# Equilibrium full well of a pinned photodiode at 200 K

## Problem

A pinned photodiode is an n layer of thickness $d$ between two grounded p regions. The transfer gate is closed and no light falls on the pixel. Find

1. the built-in voltage and the pinning voltage at 200 K,
2. the number of electrons stored at equilibrium,
3. the same number at 300 K.

| Given | Value |
|---|---|
| donor density $N_d$ | 5 × 10¹⁶ cm⁻³ |
| acceptor density $N_a$, both p regions | 10¹⁸ cm⁻³ |
| thickness $d$ | 500 nm |
| side $s$ of the square photodiode | 2000 nm |

The semiconductor is a model with these assumed parameters, the same at both temperatures: relative permittivity $\varepsilon_r$ = 12, band gap $E_g$ = 1.1 eV, and density-of-states mass $m$ = 1 electron mass in each band.

**Premises.** Doping is uniform and fully ionized, carriers follow Boltzmann statistics, and the junctions are abrupt. Depleted regions hold no carriers, and each p region keeps a neutral part. The problem is one-dimensional over the area $s^2$.

**Conventions.** $q>0$ is the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$. The photodiode voltage $V$ is positive in reverse bias. The pinning voltage $V_{pin}$ is the value of $V$ at which the n layer is just fully depleted.

## Solution

**Depletion width.** Let each junction deplete a width $w$ of the n layer. Charge balance gives a width $wN_d/N_a$ on the p side. Integrating Poisson's equation across both sides gives

$$V_{bi}+V=\frac{qN_d\,r\,w^2}{2\varepsilon},\qquad r=1+\frac{N_d}{N_a}.$$

The two depletion regions meet at $w=d/2$, so

$$V_{bi}+V_{pin}=\frac{qN_d\,r\,d^2}{8\varepsilon}.$$

**Stored electrons.** The neutral strip has thickness $d-2w$ and electron density $N_d$. Dividing the two voltage equations gives $2w/d=\sqrt{(V_{bi}+V)/(V_{bi}+V_{pin})}$. In the dark at equilibrium a single Fermi level runs through the photodiode, so $V=0$ and the number per area is

$$n_0=N_d d\left[1-\sqrt{\frac{V_{bi}}{V_{pin}+V_{bi}}}\right].$$

**Built-in voltage.** The Fermi level lies $kT\ln(N_c/N_d)$ below the conduction band in the n layer and $kT\ln(N_v/N_a)$ above the valence band in the p regions. Hence

$$qV_{bi}=E_g-kT\ln\frac{N_cN_v}{N_aN_d},\qquad N_c=N_v=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.$$

### 1. Voltages at 200 K

- $N_c=N_v$ = 1.37 × 10¹⁹ cm⁻³ and $kT/q$ = 0.0172 V
- $V_{bi}$ = 1.10 V − 0.142 V = 0.958 V
- $V_{bi}+V_{pin}$ = 2.47 V, with $r$ = 1.05
- $V_{pin}$ = 1.52 V

### 2. Full well at 200 K

The donor number per area is $N_dd$ = 2.50 × 10¹² cm⁻². The bracket equals 0.378, so $n_0$ = 9.44 × 10¹¹ cm⁻². Multiplying by $s^2$ = 4.00 × 10⁻⁸ cm² gives

**$n_0s^2$ = 3.78 × 10⁴ electrons.**

The remaining donors, a fraction 0.622 of the total, lie in the regions that stay depleted at $V=0$.

### 3. Comparison with 300 K

The sum $V_{bi}+V_{pin}$ depends on doping, thickness and permittivity, so it keeps its value. The built-in voltage at 300 K is 0.856 V, and the pinning voltage is 1.62 V. The full well is then 4.12 × 10⁴ electrons.

Cooling this model photodiode from 300 K to 200 K raises $V_{bi}$, widens the depletion regions at $V=0$, and lowers the full well by 3420 electrons.

The ratio $2w/d=\sqrt{(V_{bi}+V)/(V_{bi}+V_{pin})}$ fixes the number of electrons in the neutral strip, $N_d(d-2w)s^2$, which is plotted against $V$ at both temperatures for $N_d$ = 5 × 10¹⁶ cm⁻³, $N_a$ = 10¹⁸ cm⁻³, $d$ = 500 nm and $s$ = 2000 nm. Each curve starts from the equilibrium full well at $V=0$ and falls to zero at the pinning voltage. The curve for 300 K starts higher and reaches zero at a larger voltage.

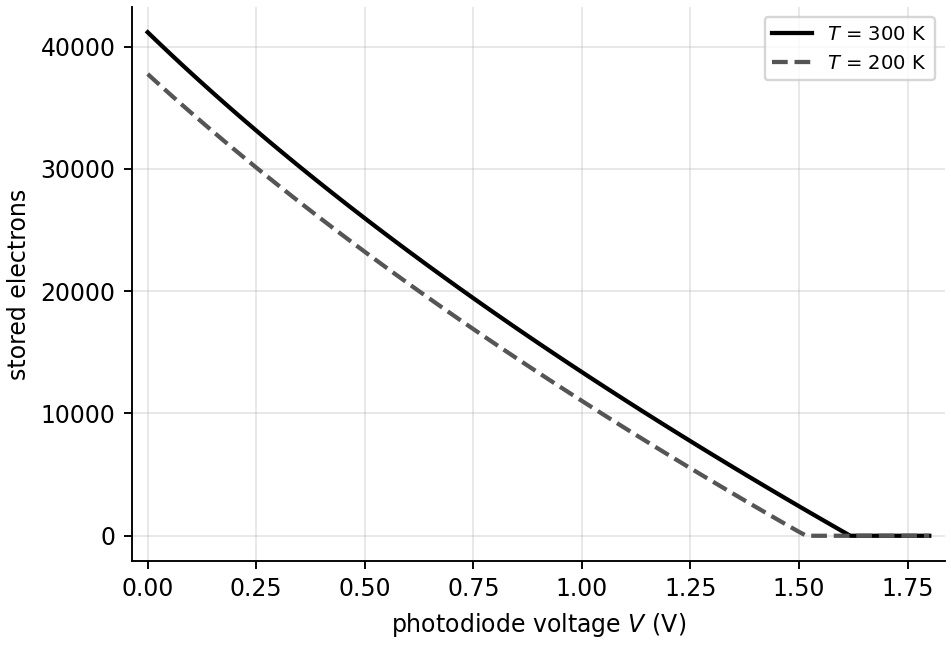

